# Forward and reverse currents in the EKV transistor model

> $$I_D=I_\mathrm{spec}\left[(q_s^2+q_s)-(q_d^2+q_d)\right],\qquad I_\mathrm{spec}=2n\mu C_\mathrm{ox}\frac{W}{L}\phi_t^2$$

**Beside the symbols.** The transistor is a long n-channel device in uniformly doped p-type silicon. All terminal voltages are measured from the bulk contact. The coordinate $x$ runs from the source at $0$ to the drain at $L$, and $I_D$ is positive when current enters the drain and leaves the source. The magnitude of the mobile charge per area is $N$, its normalised form is $q=N/(2nC_\mathrm{ox}\phi_t)$, and $\phi_t=k_BT/e$ with $e>0$.

The premises are a gradual channel, constant mobility $\mu$ and width $W$, steady state without recombination, and non-degenerate electrons, for which the Einstein relation gives the diffusion coefficient $\mu\phi_t$.

## Beside "linearised charge"

**What is linearised, and at what fixed quantity?** With the surface potential $\psi$, the flat-band voltage $V_{FB}$ and the depletion approximation for the acceptor charge, the charge balance reads

$$N=C_\mathrm{ox}(V_G-V_{FB}-\psi)-\sqrt{2e\varepsilon_sN_b\psi}.$$

Here $N_b$ is the acceptor density and $\varepsilon_s$ the permittivity of silicon. At fixed gate voltage the slope at a reference potential $\psi_0$ is

$$\frac{\partial N}{\partial\psi}=-nC_\mathrm{ox},\qquad n=1+\frac{1}{C_\mathrm{ox}}\sqrt{\frac{e\varepsilon_sN_b}{2\psi_0}}.$$

The model replaces $N$ by its tangent at $\psi_0$, with the same $\psi_0$ for every gate voltage:

$$N=nC_\mathrm{ox}(\psi_P-\psi),\qquad \psi=\psi_P-2\phi_tq.$$

Because $N$ contains $V_G$ with the factor $C_\mathrm{ox}$, the potential $\psi_P$ at which the tangent vanishes rises with $V_G$ at the rate $1/n$.

## Beside "end charges"

**How does a terminal voltage fix $q$?** Let $V$ be the electron quasi-Fermi potential, equal to $V_S$ at the source and $V_D$ at the drain. For a sheet of fixed effective thickness, Boltzmann statistics gives

$$q=\exp\frac{\psi-V-c}{\phi_t},$$

where the constant $c$ absorbs the density prefactor. Taking the logarithm and inserting the tangent relation gives

$$2q+\ln q=\frac{V_P-V}{\phi_t},\qquad V_P=\psi_P-c=\frac{V_G-V_{T0}}{n}.$$

The threshold $V_{T0}$ is thereby defined as the gate voltage at which $V_P=0$. With $v=(V_P-V)/\phi_t$ and the principal Lambert function $W_0$, the solution is $q=\tfrac12W_0(2e^{v})$. For $v\to-\infty$ it tends to $e^{v}$, which is weak inversion.

## Wrong attempt: the current of this section is wrong

**The argument.** The channel electrons are charged, so the field along the channel moves them. The attempt therefore writes

$$I_D=\mu WN\frac{d\psi}{dx}.\qquad\text{(wrong)}$$

The tangent relation gives $d\psi=-2\phi_t\,dq$, so

$$I_D=-2I_\mathrm{spec}L\,q\frac{dq}{dx}.$$

Since $I_D$ does not depend on $x$, integration from source to drain gives

$$I_D=I_\mathrm{spec}(q_s^2-q_d^2).\qquad\text{(wrong answer)}$$

**Why exchanging the terminals does not expose it.** The wrong answer vanishes for $q_s=q_d$ and changes sign when $q_s$ and $q_d$ are exchanged. The correct expression has both properties too. Source–drain symmetry therefore cannot tell them apart.

## The symptom

**Test the weak-inversion limit.** Set $q_d=0$ and let $q_s\to0$. The potential difference along the channel is $2\phi_tq_s$, which tends to zero. The electron density still falls from its source value to zero. Fick's law for this field-free limit gives

$$I_D\to\mu\phi_tW\frac{N_s}{L}=I_\mathrm{spec}q_s,$$

where $N_s$ is the value of $N$ at the source. The wrong answer gives $I_\mathrm{spec}q_s^2$. Its ratio to the diffusion current is $q_s$, which tends to zero.

**The same symptom in the gate voltage.** In this limit $q_s$ is proportional to $e^{V_P/\phi_t}$, so a tenfold change of charge requires a gate-voltage change of $n\phi_t\ln10$. Fick's law makes the current follow the charge. The wrong answer makes the current change a hundredfold over the same interval and so halves the gate swing per decade of current.

## The faulty line

**It is the first displayed line of the attempt.** The driving term for electrons is the gradient of $V$, whereas the attempt used the gradient of $\psi$. The Boltzmann relation connects them:

$$\frac{dV}{dx}=\frac{d\psi}{dx}-\frac{\phi_t}{q}\frac{dq}{dx}.$$

The missing second term is diffusion. The integration that follows the faulty line is sound, but it yields the drift current averaged over the channel length, not the terminal current.

## The mended derivation

**Put both transport terms in before integrating.** With the stated sign of $I_D$,

$$I_D=\mu W\left(N\frac{d\psi}{dx}-\phi_t\frac{dN}{dx}\right).$$

The minus sign belongs to diffusion: a density that falls from source to drain sends electrons towards the drain, hence conventional current from drain to source. Insert $N=2nC_\mathrm{ox}\phi_tq$ and $d\psi=-2\phi_t\,dq$:

$$I_D=-2n\mu C_\mathrm{ox}W\phi_t^2(2q+1)\frac{dq}{dx}=-I_\mathrm{spec}L(2q+1)\frac{dq}{dx}.$$

Integrating over the channel gives

$$I_DL=I_\mathrm{spec}L\int_{q_d}^{q_s}(2q+1)\,dq,$$

and therefore

$$I_D=I_\mathrm{spec}\left[(q_s^2+q_s)-(q_d^2+q_d)\right].$$

**Where drift and diffusion balance.** Locally their ratio is $2q$, so they are equal at $q=\tfrac12$. In the integrated function $q^2+q$ the two terms are equal at $q=1$. The first statement concerns a point in the channel, the second an average over a channel whose far end has $q=0$.

## Beside "forward and reverse"

**Why the current splits.** The factor multiplying $dq/dx$ depends on $q$ alone. Its integral is consequently a difference of one function evaluated at two ends:

$$I_D=I_F-I_R,\qquad I_F=I_\mathrm{spec}(q_s^2+q_s),\qquad I_R=I_\mathrm{spec}(q_d^2+q_d).$$

At fixed $V_G$, $I_F$ depends on $V_S$ and $I_R$ on $V_D$. Exchanging the two voltages exchanges $I_F$ and $I_R$ and reverses $I_D$.

**What fixes the zero.** Adding the same constant to $I_F$ and $I_R$ would leave $I_D$ unchanged. The convention that each part vanishes with its end charge removes this freedom. Then $I_F$ is the terminal current obtained when $q_d=0$. The two parts are not two separately flowing streams of drift and diffusion: each contains both terms.

## Size of the error in a pass transistor

**Name the terminals, not their roles.** A pass transistor joins a data line A to a storage node B. Let $x$ run from A to B, and let $I_{BA}$ be the current entering at B and leaving at A. Then

$$I_{BA}=I_\mathrm{spec}\left[(q_A^2+q_A)-(q_B^2+q_B)\right]$$

holds for either sign. The terminal at the lower voltage has the larger $q$ and acts as the source.

**The model device.** The temperature is 300 K, the channel is 2000 nm wide and 1000 nm long, and the gate oxide is 5 nm thick. Assumed parameters are an oxide relative permittivity of 4, an acceptor density of 3 × 10¹⁷ cm⁻³, a reference potential $\psi_0$ of 1.2 V, a mobility of 400 cm²/(V s) and a threshold $V_{T0}$ of 0.5 V. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, at the same temperature). The formulas above give $n=$ 1.20, $\phi_t=$ 25.9 mV and $I_\mathrm{spec}=$ 9.11 × 10⁻⁷ A.

Three states are compared:

- **Discharge:** gate and B at 1.8 V, A at 0 V. A is the source.
- **Late charge:** gate and A at 1.8 V, B at 1.2 V. B is the source.
- **Hold:** gate and A at 0 V, B at 1.2 V. A is the source again.

| State | $q$ at the source | $I_{BA}$ (A) | Drift-only $I_{BA}$ (A) | Correct / drift-only |
|---|---:|---:|---:|---:|
| Discharge | 19.4 | 3.61 × 10⁻⁴ | 3.43 × 10⁻⁴ | 1.05 |
| Late charge | 0.00958 | −8.81 × 10⁻⁹ | −8.36 × 10⁻¹¹ | 105 |
| Hold | 1.05 × 10⁻⁷ | 9.54 × 10⁻¹⁴ | 9.98 × 10⁻²¹ | 9.55 × 10⁶ |

The last column follows from a short identity. Dividing the correct difference by $q_A^2-q_B^2$ gives

$$\frac{I_\text{correct}}{I_\text{drift only}}=1+\frac{1}{q_A+q_B}.$$

The slip therefore costs 4.9 percent of the current in the discharge state, while in the other two states it removes nearly all of it. The gate swing in the weak-inversion limit is 71.6 mV per decade; the wrong answer gives 35.8 mV per decade.

Well below threshold the drift-only current falls twice as steeply on the logarithmic scale as the correct current, which there follows the diffusion term. The curves show the forward current $I_F$ of the model device and its two terms against the gate voltage, with the source held at 0 V and $q_d=0$. The two terms cross at $q_s=1$, slightly above $V_{T0}=$ 0.5 V, and beyond the crossing the correct current approaches the drift term.

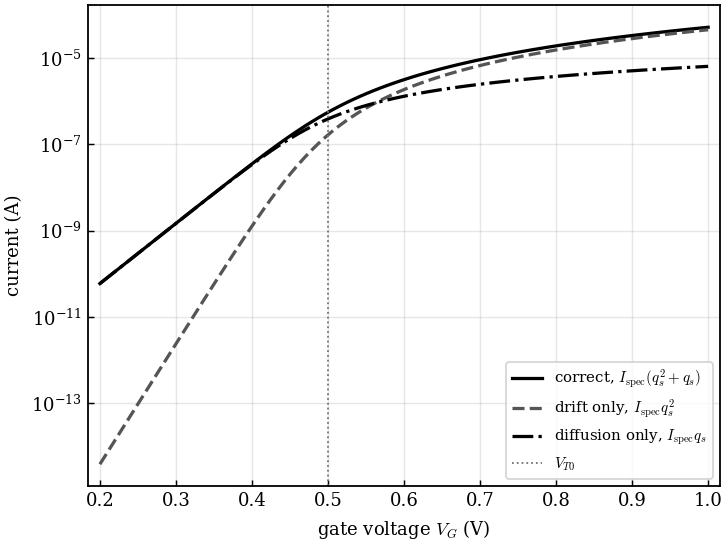

**What the slip does to charging time.** Keep gate and A at 1.8 V, and let B, with a constant capacitance $C$, rise from 1.0 V to 1.2 V. The contribution of end A is largest relative to that of B at the end of this interval, where the ratio is 8.4 × 10⁻¹¹; it is dropped. With $dV_B=-\phi_t(2+1/q)\,dq$ and the values $q_1$ at the start and $q_2$ at the end,

$$t=\frac{C\phi_t}{I_\mathrm{spec}}\int_{q_2}^{q_1}\frac{2q+1}{q^2(q+1)}\,dq$$

$$\phantom{t}=\frac{C\phi_t}{I_\mathrm{spec}}\left[\frac1{q_2}-\frac1{q_1}+\ln\frac{q_1(1+q_2)}{q_2(1+q_1)}\right].$$

Replacing $q^2+q$ by $q^2$ in the current gives instead

$$t_\text{wrong}=\frac{C\phi_t}{I_\mathrm{spec}}\left[2\left(\frac1{q_2}-\frac1{q_1}\right)+\frac12\left(\frac1{q_2^2}-\frac1{q_1^2}\right)\right].$$

The capacitance cancels in the ratio $t_\text{wrong}/t$, which is 52.5 for the model device. The missing linear term thus makes the stored high level appear to rise too slowly in the late-charge state, and makes the same node appear to leak too little in the hold state.